Heat-sink resistance with air heating and its flow-rate floor

1. Model and result

A fin block stands on a base at temperature T_b. Air with specific heat c at constant pressure enters at temperature T_in with mass flow rate ṁ, travels along x from the inlet at x = 0 to the outlet at x = L, and leaves at temperature T_out. We take T_b > T_in and count the heat flow Q positive from the base into the air. The resistance R is referred to the inlet air, and C denotes the heat-capacity rate of the stream:

R = (T_b − T_in)/Q,   C = ṁc.   (1)

The block consists of n identical cells side by side. Each cell is a channel of width b, with a strip of bare base below, a lid above, and a half-fin of thickness t/2 and height H on either side. No heat crosses the side faces of a cell. The solid is thus equivalent to n fins of thickness t and conductivity k, each wetted on both faces. The coordinate y runs from the fin root, y = 0, to the tip, y = H. The fin area, the bare base area and the total wetted area are

A_f = 2nHL,   A_b = nbL,   A = A_f + A_b.   (2)

The premises are these.

P1. The state is steady, c and k are constant, and neither fins nor air contain heat sources. The energy carried by the air is its enthalpy, which changes by c dT per unit mass.

P2. The base is isothermal, and the fin roots are at its temperature.

P3. All heat that leaves the base is carried through the outlet by the air. There is no radiation, no loss through the lid, and no conduction across the inlet and outlet planes.

P4. The whole flow passes through the channels and is shared equally among them. The air at position x is described by one temperature T(x), its mean weighted by mass flux, and does not conduct along x.

P5. A wetted surface at temperature T_s gives the air a heat flux h[T_s − T(x)], with one constant coefficient h > 0.

P6. A fin has uniform temperature across its thickness, conducts along y but not along x, and has an insulated tip.

The overall surface efficiency η is defined as the heat that a thin slice of the block gives to the air, divided by the heat it would give at the same air temperature if its whole wetted surface were at T_b. The result to be proved is

R = 1/{ṁc[1 − exp(−ηhA/(ṁc))]} > 1/(ṁc).   (3)

We abbreviate the surface conductance and the number of transfer units as

K = ηhA,   N = K/C.   (4)

2. First derivation: differential energy balances

The fin

Consider a strip of one fin between x and x + dx, and let θ(y) be its temperature minus the local air temperature T(x). The heat conducted toward the tip is −kt dx dθ/dy. Over a height dy the two faces lose 2hθ dx dy, and by P6 this loss equals the decrease of the conducted heat. Hence

d²θ/dy² = β²θ,   β² = 2h/(kt).   (5)

At the root θ equals θ_b = T_b − T(x), and at the tip dθ/dy = 0. The tip condition selects a multiple of cosh β(H − y), and the root condition fixes the multiple:

θ(y) = θ_b cosh β(H − y)/cosh βH.   (6)

The heat entering the strip at its root is ktβ tanh(βH) θ_b dx. Since ktβ² = 2h, this can be written as 2hH η_f θ_b dx, with the fin efficiency

η_f = tanh(βH)/(βH).   (7)

Integrating the surface loss 2hθ dx from y = 0 to H gives the same amount, as conservation of energy requires.

The slice between x and x + dx contains n such strips, of total area A_f dx/L, and bare base of area A_b dx/L, which is at T_b. Together they deliver

dQ = ηh(A/L)[T_b − T(x)] dx,   η = (A_b + η_f A_f)/A.   (8)

Because (5) is linear, θ_b has dropped out of η. The efficiency is therefore the same in every slice, although the air temperature differs from slice to slice.

The stream

By P1 and P4 the enthalpy flow through the section at x is CT(x) plus a constant. Its increase over dx is the heat dQ of (8), so

C dT/dx = (K/L)(T_b − T),   T(0) = T_in.   (9)

By P2 the temperature T_b does not depend on x, and the difference T_b − T obeys d(T_b − T)/dx = −(N/L)(T_b − T). It follows that

T_b − T(x) = (T_b − T_in) exp(−Nx/L).   (10)

Inserting (10) into (8) and integrating from inlet to outlet gives

Q = (K/L)(T_b − T_in) ∫₀ᴸ exp(−Nx/L) dx = C(T_b − T_in)(1 − exp(−N)).   (11)

The enthalpy gain C(T_out − T_in), with T_out taken from (10) at x = L, has the same value. Dividing T_b − T_in by (11) gives the equality in (3).

The floor

Subtracting 1/C from this resistance leaves

R − 1/C = 1/[C(exp(N) − 1)].   (12)

The right side is positive for every finite N > 0, decreases as N grows, and tends to zero as N → ∞. At fixed ṁ, therefore, no increase of area, of h or of fin efficiency brings R down to 1/(ṁc), and R approaches this value as ηhA grows without bound. By (10) the air then leaves at the base temperature, having taken up the heat C(T_b − T_in).

3. Second derivation: counting random walks on a network

A network for the block

Cut the block into J slices of length Δ = L/J and treat the n cells of a slice together. Each slice has one air node, and the air leaves the slice at the temperature of that node. Divide the fin height into M intervals δ = H/M and place nodes, called rungs, at y = jδ. Rung 0 is the base and rung M is the tip. An interior rung owns a height δ of the wetted faces, and rungs 0 and M own δ/2 each.

By Fourier's law neighbouring rungs are joined by the conductance g_k = nktΔ/δ. By P5 an interior rung is joined to the air node of its slice by g_h = 2nhδΔ, the tip by g_h/2, and the base by g_h/2 + nhbΔ. The links from one air node to the solid add up to hA/J. The ratio of the two fin conductances is

g_h/g_k = β²δ²,   with β² = 2h/(kt),

and does not depend on Δ.

An air node also receives the net enthalpy flow C(T_up − T_i), where T_i is its own temperature and T_up that of the node upstream, or T_in for the first slice. This term has the form of a link of weight C, with the difference that it appears in the balance of the downstream node and not in that of the upstream one. The steady balance of every node i other than base and inlet thus reads

Σ_l w_il (T_l − T_i) = 0,   (13)

where the weight w_il ≥ 0 is a conductance or the capacity rate C.

Temperature as a probability

Put u_i = (T_i − T_in)/(T_b − T_in) and divide (13) by the sum of the weights at node i:

u_i = Σ_l p_il u_l,   p_il = w_il/(Σ_m w_im).   (14)

The base, with u = 1, and the inlet, with u = 0, are called terminals. The numbers p_il are non-negative and add up to one for each i. They can therefore serve as the step probabilities of a walker that moves from i to l and stops on reaching a terminal. Along the stream this walker moves against the flow.

The network is finite and a terminal can be reached from every node, so the walker stops with probability one. Conditioning on its first step shows that the probability of stopping at the base satisfies (14), with the values 1 at the base and 0 at the inlet.

This solution is unique. The difference of two solutions satisfies (14) and vanishes at both terminals. Applying (14) repeatedly equates the difference at node i to its mean over the walker's position after any number of steps, and that mean tends to zero as the probability of having stopped tends to one. Hence u_i is the probability that a walker started at node i ends at the base.

The floor

Add the balances (13) of all nodes. Each conductance between two non-terminal nodes appears twice with opposite signs and cancels. The links to the base add up to Q, and the stream terms telescope to −C(T_out − T_in). Thus Q = C(T_out − T_in), or

1/R = C u_out,   (15)

where u_out is the probability that a walker started at the last air node ends at the base. A probability cannot exceed one, so R ≥ 1/C. The walker has a positive probability of stepping straight upstream to the inlet, so in a finite network the inequality is strict.

Passing the slices

From an air node the walker either steps upstream, with weight C, or visits the solid, with weight hA/J. The probability of a visit is

w = (hA/J)/(C + hA/J).

Call a visit successful if it ends at the base before returning to the air, and let s be its probability of success. By P6 the fins of different slices are not linked, so an unsuccessful visit returns the walker to the air node it left. The walker passes the slice if it makes any number r of unsuccessful visits and then steps upstream. Summing the geometric series over r gives

Σ_r [w(1 − s)]^r (1 − w) = (1 − w)/(1 − w + ws) = 1/[1 + shA/(JC)].   (16)

To reach the inlet it must pass all J slices in turn, and its steps do not depend on its earlier path. The probabilities multiply, and the complement is

u_out = 1 − [1 + shA/(JC)]^(−J).   (17)

The success of a visit

A visit lands on each piece of wetted surface with a probability proportional to its area. From an interior rung the walker steps down or up with probability

p = g_k/(2g_k + g_h) = 1/(2 + β²δ²)

each, and otherwise leaves for the air.

Take first a ladder with these probabilities that is unbounded in both directions. Let z be the probability that the walker gets one rung below its starting point before it leaves for the air. It either steps down at once, or steps up and must then accomplish two such descents in succession. Therefore

z = p + pz².   (18)

Since p < 1/2, the two roots are real, positive and distinct, and their product is one. The probability is the smaller root. Writing it as z = exp(−γ) turns (18) into 2 cosh γ = 2 + β²δ², that is, sinh(γ/2) = βδ/2. The probability of getting j rungs away in a specified direction is z^j, because every rung in between must be reached in turn.

On the actual fin the walker steps down from the tip with probability g_k/(g_k + g_h/2) = 2p. This is the rule obtained by folding a ladder of 2M intervals about its middle rung. The fin can thus be replaced by that doubled ladder, with the base at both ends.

For a walker starting at rung j, let f be the probability of reaching rung 0 first and f′ that of reaching rung 2M first, in each case before leaving for the air. Regard the doubled ladder as part of the unbounded one, and sort the paths that reach a given end according to the end they touch first:

z^j = f + f′z^(2M),   z^(2M − j) = f′ + f z^(2M).

Adding these equations gives the probability of success from rung j,

P_j = f + f′ = [z^j + z^(2M − j)]/[1 + z^(2M)].   (19)

The mean over the fin surface has weight 1/M for each interior rung and 1/(2M) for rungs 0 and M. With the end terms halved, the numerators of (19) form a geometric series whose sum is (1 + z)(1 − z^(2M))/[2(1 − z)]. Substituting z = exp(−γ) gives the mean success s_f of a visit to the fin. A visit to the bare base succeeds with certainty, so

s_f = tanh(γM)/[2M tanh(γ/2)],   s = (A_b + s_f A_f)/A.   (20)

If the air node is treated as a terminal with u = 0, the argument following (14) identifies P_j with the temperature excess of rung j over the air, divided by that of the base. The slice then gives the air s times the heat of a slice wholly at T_b. By the definition in Section 1, s is the overall surface efficiency of the network.

The continuum limit

As M → ∞, both γM and 2M tanh(γ/2) tend to βH. Hence s_f tends to tanh(βH)/(βH), and s tends to the efficiency η of the continuous block. The value of s does not depend on J, so the limit J → ∞ can be taken separately in (17). With (1 + a/J)^(−J) → exp(−a),

u_out → 1 − exp(−ηhA/C).   (21)

Equations (15) and (21) give (3), and (20) supplies the same η as (7) and (8). In this derivation exp(−N) is the probability that a walker crosses the whole block from outlet to inlet without reaching the base.

4. What each route assumes

The differential route

The first derivation needs a local law: the heat given up by a slice must be proportional to T_b − T(x) at that slice. Premises P2, P5 and P6 provide this law, and P1, P3 and P4 turn it into the single first-order equation (9). Temperatures are treated as differentiable functions of position from the outset.

Uniformity along the stream can be relaxed. If h varies with x while the other premises hold, (8) becomes dQ = κ(x)[T_b − T(x)] dx, where κ is the local value of ηhA/L. Separating variables in (9) then gives (11) again, with K = ∫₀ᴸ κ dx. The resistance depends on this integral and not on how κ is distributed along the block.

On this route the floor is a corollary of the solved profile (10). It therefore rests on all the premises used to obtain that profile.

The random-walk route

The second derivation uses its premises in two stages. The floor follows from (14) and (15), which require a steady linear network with non-negative weights, reciprocal conductances, conservation of mass at each air node, the two terminals, and P3. These conditions survive if fin nodes are linked along x, if h differs from place to place, or if the air is resolved into many unequal streams that merge in one outlet node. The bound R ≥ 1/(ṁc) thus holds without P4, P5 and P6 in their stated form, for every such network and for every limit of such networks.

The isothermal base can also be given up at this stage. If the base is split into terminals at different temperatures, T_out is a probability-weighted mean of those temperatures and T_in. Then Q ≤ C(T_max − T_in), where T_max > T_in is the highest base temperature, and the floor holds for the resistance defined with T_max.

The exponential requires more. Equation (16) uses the return of an unsuccessful visit to the same air node, and (17) uses a single chain of air nodes that is crossed in one direction. Together with the ladder of (18), these conditions are the network form of P4, P5 and P6. The continuous block is taken to be the limit of the network as J and M grow.

The role of equal flow sharing follows from the same count. Let channels that exchange no heat with one another have capacity rates C_i and surface conductances K_i, with sums C and K. A walker from the outlet enters channel i with probability C_i/C, so

u_out = 1 − Σ_i (C_i/C) exp(−K_i/C_i) ≤ 1 − exp(−K/C).   (22)

The inequality is Jensen's inequality for the convex exponential function, with equality when all K_i/C_i are the same. At given K and C, equation (3) is thus the lowest resistance that such parallel channels can have.

Premises common to both

Both routes take ṁ and h as given. If a change of the fins also changes the flow, the floor is that of the new flow rate. Both routes also use P3. If a separate linear path of conductance G, such as linearised radiation, joins the base to surroundings at T_in, the total conductance becomes 1/R + G. The combined resistance then has the floor 1/(ṁc + G), while 1/(ṁc) remains the floor of the air path.

5. Consequences for a laptop fin block

Equation (3) can be rewritten as R = [1 + coth(N/2)]/(2C). For v > 0, the inequalities tanh v < v and exp(2v) − 1 > 2v give 1/v < coth v < 1 + 1/v. With v = N/2,

1/K + 1/(2C) < R < 1/K + 1/C.   (23)

Air heating therefore adds between one half and the whole of 1/(ṁc) to the surface resistance 1/K.

Logarithmic differentiation of (3), with the other variable held fixed in each case, gives

−∂ ln R/∂ ln K = σ,   −∂ ln R/∂ ln C = 1 − σ,   σ = N/(exp(N) − 1).   (24)

The power series of 1/σ in N has positive coefficients, so σ falls steadily from 1 toward 0. It equals 1/2 at N = 1.26. Above this value a small fractional increase of flow at fixed K lowers R more than the same fractional increase of K at fixed flow.

Take a model laptop fin block with the given flow ṁ = 0.002 kg/s. The assumed properties are c = 1000 J/(kg K), k = 200 W/(m K) and h = 100 W/(m² K). The assumed geometry has n = 60 cells with H = 10 mm, L = 20 mm, t = 0.2 mm and b = 1 mm. All values below belong to this model.

The capacity rate is C = 2 W/K, which sets the floor at 0.500 K/W. The wetted area is A = 252 cm². With βH = 0.707, the efficiencies are η_f = 0.861 and η = 0.868, so K = 2.19 W/K and N = 1.09. Equation (3) gives R = 0.7520 K/W. The surface resistance 1/K = 0.457 K/W, which takes all the air to be at T_in, lies below the floor and cannot be attained at this flow.

The network with J = 5 and M = 3 has R = 0.7942 K/W by (15), (17) and (20), and direct solution of its node balances (13) gives the same value. Refining it to J = 500 and M = 300 gives 0.7525 K/W. If instead half of the channels of the continuous block carry three quarters of the flow, with their surface conductances unchanged, (22) raises R to 0.820 K/W.

Lengthening the block at fixed ṁ and h increases A and N in proportion and leaves η unchanged. For a load Q = 30 W the results are:

L (mm) | N | R (K/W) | T_b − T_in (K)
10 | 0.547 | 1.187 | 35.6
20.0 | 1.09 | 0.7520 | 22.6
40 | 2.19 | 0.5633 | 16.9
80 | 4.37 | 0.5064 | 15.2
160 | 8.75 | 0.5001 | 15.0

In every row the air warms by Q/C = 15 K. The first doubling of area in the table lowers R by 37 percent, and the last by 1.2 percent.

Compared with the surface resistance 1/K, which falls toward zero as the block is lengthened, the full resistance R levels off at the floor of 0.500 K/W. The figure shows both against L, together with the bounds (23), at fixed ṁ = 0.002 kg/s, h = 100 W/(m² K) and fin cross-section. A short block follows the lower bound 1/K + 1/(2C) closely, and beyond L = 18.3 mm, where N = 1, the surface resistance lies below the floor while R stays above it.

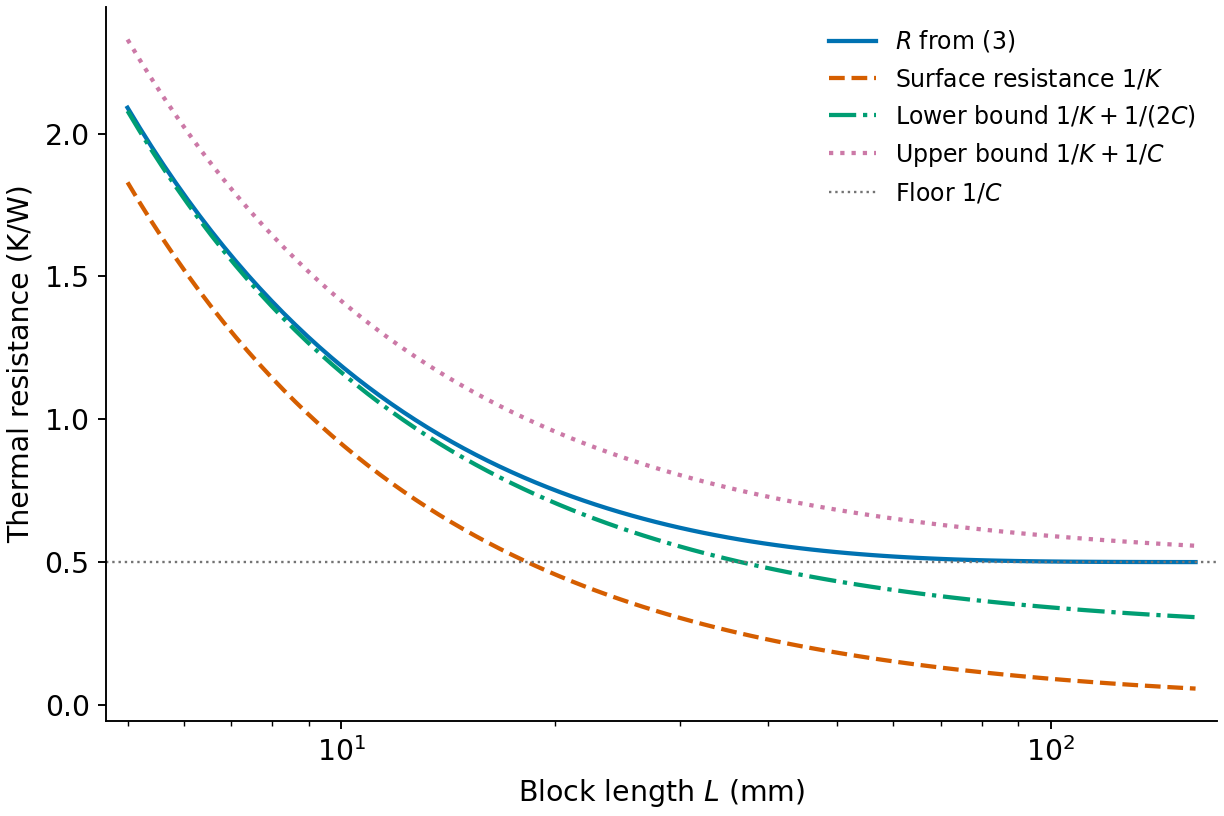

Solving (3) for the area that yields a target resistance R* gives

A = −[C/(ηh)] ln[1 − 1/(CR*)],   (25)

which is finite and positive if and only if R* > 1/C. Limiting the base to 20 K above the inlet at the same load means R* = 0.667 K/W, and (25) then requires a length of 25.4 mm. With this temperature limit, no fin area allows the given stream to remove more than 40 W, and no fin area removes 30 W unless the flow exceeds 0.0015 kg/s.